## Response of the truncation error in a principal-component timing model

A set of $K$ compact-model parameters is extracted from each of $N=$ 200 test dies. The vector $x$ holds their deviations from the sample mean, each divided by a fixed reference scale so that $x$ is dimensionless. Variances and covariances are those of the sample, with divisor $N-1$. The delay is taken to be linear in the parameters, $d=d_0+a\cdot x$, with sensitivity vector $a$.

### The bound

The covariance matrix $C$ of $x$ is symmetric and positive semidefinite. By the spectral theorem it has orthonormal eigenvectors $v_k$ with eigenvalues $\lambda_1\ge\dots\ge\lambda_K\ge0$. With $c_k=a\cdot v_k$, the delay variance is

$$\sigma^2=a^{\mathsf T}Ca=\sum_{k=1}^{K}\lambda_kc_k^2 .$$

Keeping the $m<K$ largest principal components replaces $x$ by $Px$, where $P=\sum_{k\le m}v_kv_k^{\mathsf T}$. The retained variance $\sigma_m^2=a^{\mathsf T}PCPa$ consists of the first $m$ terms of the sum, which leaves the deficit

$$\Delta=\sigma^2-\sigma_m^2=\sum_{k>m}\lambda_kc_k^2 .\tag{1}$$

Every term is non-negative, every discarded eigenvalue is at most $\lambda_{m+1}$, and $\sum_kc_k^2=|a|^2$. Hence

$$0\le\Delta\le B\equiv\lambda_{m+1}|a|^2 .\tag{2}$$

Truncation thus underestimates the variance by at most $B$, and the bound is reached when $a$ is parallel to $v_{m+1}$.

### Reference case

Take four parameters, in this order: nMOS threshold voltage, nMOS gate length, pMOS threshold magnitude and pMOS gate length. The reference scales are their standard deviations over the 200 dies. Assume the model covariance

$$C=\begin{pmatrix}1&r&\rho&\rho r\\ r&1&\rho r&\rho\\ \rho&\rho r&1&r\\ \rho r&\rho&r&1\end{pmatrix},$$

with assumed correlations $\rho=$ 0.8 between device types and $r=$ 0.3 between threshold and length. The assumed sensitivities are $a=$ (4, 2, 2, 1) ps. Multiplication by $C$ confirms the following eigenpairs, which are in descending order for $0<r<\rho<1$.

| $k$ | $2v_k$ | $\lambda_k$ | Value of $\lambda_k$ | $c_k$ (ps) |
|---|---|---|---|---|
| 1 | $(1,1,1,1)$ | $(1+\rho)(1+r)$ | 2.34 | 4.50 |
| 2 | $(1,-1,1,-1)$ | $(1+\rho)(1-r)$ | 1.26 | 1.50 |
| 3 | $(1,1,-1,-1)$ | $(1-\rho)(1+r)$ | 0.260 | 1.50 |
| 4 | $(1,-1,-1,1)$ | $(1-\rho)(1-r)$ | 0.140 | 0.500 |

The reference model keeps $m=2$ components, so $\Delta=\lambda_3c_3^2+\lambda_4c_4^2$ and $B=\lambda_3|a|^2$.

### Question

How do $\Delta$, $B$ and the lost fraction $\Delta/\sigma^2$ respond to each of these changes, made separately? Primes mark values after a change.

1. A third component is kept.
2. All sensitivities are multiplied by $g=$ 1.2.
3. The correlation between device types falls to $\rho'=$ 0.6.
4. The pMOS sensitivities change sign, so that $d$ describes a skew between nMOS and pMOS contributions.
5. One more die is added, at $x=tv_3$ with $t=$ 6, and the reference scales are held fixed.

### Prediction by reasoning

**1. More components.** The term $\lambda_3c_3^2$ leaves (1) while $\sigma^2$ stays fixed, so the deficit and the lost fraction fall. The bound is multiplied by $\lambda_4/\lambda_3=(1-r)/(1+r)$. Since $c_4^2<c_3^2$, the deficit falls proportionally more than the bound.

**2. Larger sensitivities.** The quantities $\sigma^2$, $\Delta$ and $B$ are quadratic in $a$. Each grows by $g^2$, and the lost fraction is unchanged.

**3. Weaker correlation.** The eigenvectors do not depend on $\rho$, and their order persists because $\rho'>r$. Both discarded eigenvalues are proportional to $1-\rho$, so $\Delta$ and $B$ grow by $(1-\rho')/(1-\rho)$. The retained variance is proportional to $1+\rho$ and falls, so the lost fraction rises.

**4. Skew.** Neither $C$ nor $|a|$ changes, so $B$ is fixed. The sign reversal exchanges $c_1$ with $c_3$ and $c_2$ with $c_4$:

$$\Delta'=\lambda_3c_1^2+\lambda_4c_2^2,\qquad \sigma_m'^2=\lambda_1c_3^2+\lambda_2c_4^2 .$$

Because $c_1^2>c_3^2$ and $c_2^2>c_4^2$, the deficit rises, the retained variance falls, and the lost fraction rises.

**5. An outlying die.** The mean moves to $tv_3/(N+1)$. The sum of outer products about the new mean is $(N-1)C+t^2[1-1/(N+1)]\,v_3v_3^{\mathsf T}$, and division by $N$ gives

$$C'=\frac{N-1}{N}\,C+\frac{t^2}{N+1}\,v_3v_3^{\mathsf T}.$$

The eigenvectors are unchanged. Their order persists while $t^2<(N^2-1)(\lambda_2-\lambda_3)/N$, that is, for $|t|<$ 14.1. In this range

$$\Delta'-\Delta=\frac{t^2c_3^2}{N+1}-\frac{\Delta}{N},\qquad B'-B=\frac{t^2|a|^2}{N+1}-\frac{B}{N}.$$

The deficit rises if $t^2>(N+1)\Delta/(Nc_3^2)$, that is, for $|t|>$ 0.526. The bound then rises too, since $\Delta\ge\lambda_3c_3^2$. The given $t$ lies between the two limits. The retained variance shrinks by the factor $(N-1)/N$, so the lost fraction also rises.

### Calculation

Equations (1) and (2) give the following values for the model.

| Case | $\sigma^2$ (ps²) | $\Delta$ (ps²) | $B$ (ps²) | $\Delta/\sigma^2$ (%) | $\Delta'/\Delta$ | $B'/B$ |
|---|---|---|---|---|---|---|
| Reference | 50.8 | 0.620 | 6.50 | 1.22 | 1 | 1 |
| 1. More components | 50.8 | 0.0350 | 3.50 | 0.0688 | 0.0565 | 0.538 |
| 2. Larger sensitivities | 73.2 | 0.893 | 9.36 | 1.22 | 1.44 | 1.44 |
| 3. Weaker correlation | 45.9 | 1.24 | 13 | 2.70 | 2 | 2 |
| 4. Skew | 11.2 | 5.58 | 6.50 | 50 | 9 | 1 |
| 5. Outlying die | 51.0 | 1.02 | 10.9 | 2.00 | 1.64 | 1.68 |

Each response has the predicted sign, and each row satisfies (2). The skew produces the largest deficit although it leaves the bound unchanged: $\Delta/B$ rises from 9.54% to 85.8%.

Before and after that change, the two retained components carry the same share of the total parameter variance, $(\lambda_1+\lambda_2)/\operatorname{tr}C=(1+\rho)/2=$ 90%. This share therefore does not determine the lost fraction of a delay variance. For $a$ parallel to $v_3$, the truncated model gives $\sigma_m^2=0$ and loses the whole variance $\sigma^2=B$.

Does the discarded share of the parameter variance, $(1-\rho)/2$, come closer to the lost fraction $\Delta/\sigma^2$ at other correlations? The plot compares them for $\rho\ge r$, with $m=2$ and $r=$ 0.3 held fixed. All three curves fall as $\rho$ grows, but throughout the range the share overstates the loss for the reference sensitivities and understates it for the skew: at $\rho=$ 0.8 it is 10%, against lost fractions of 1.22% and 50%.

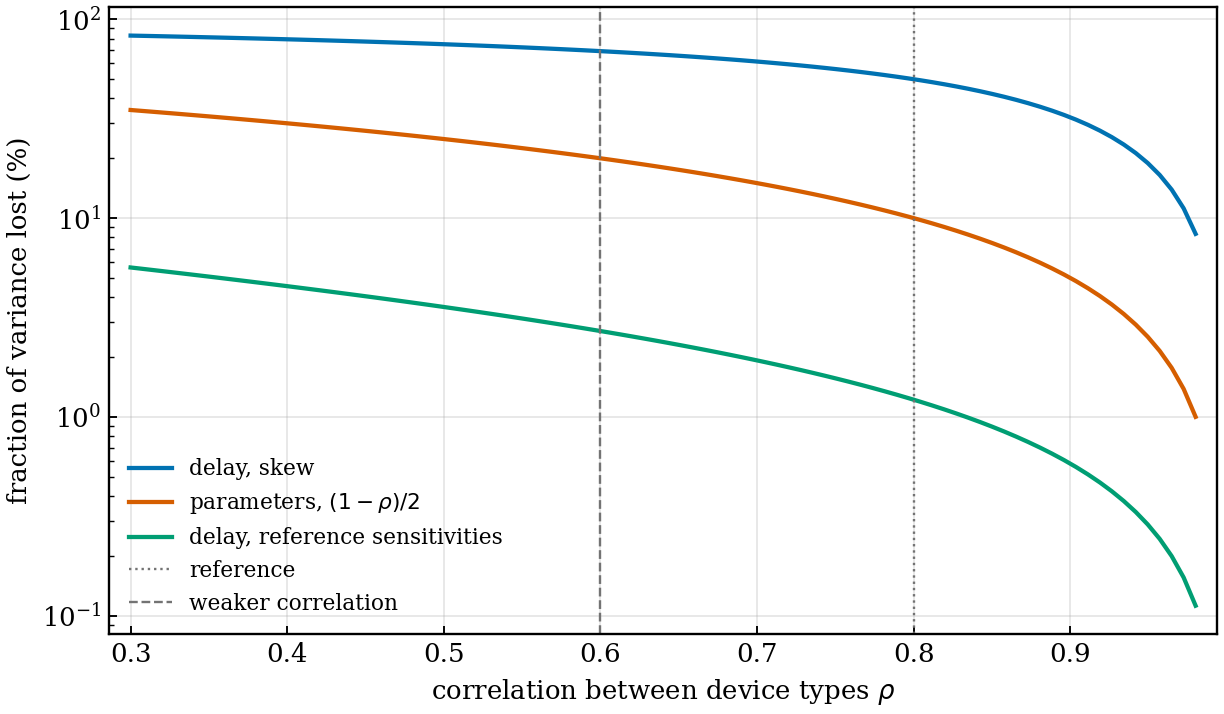

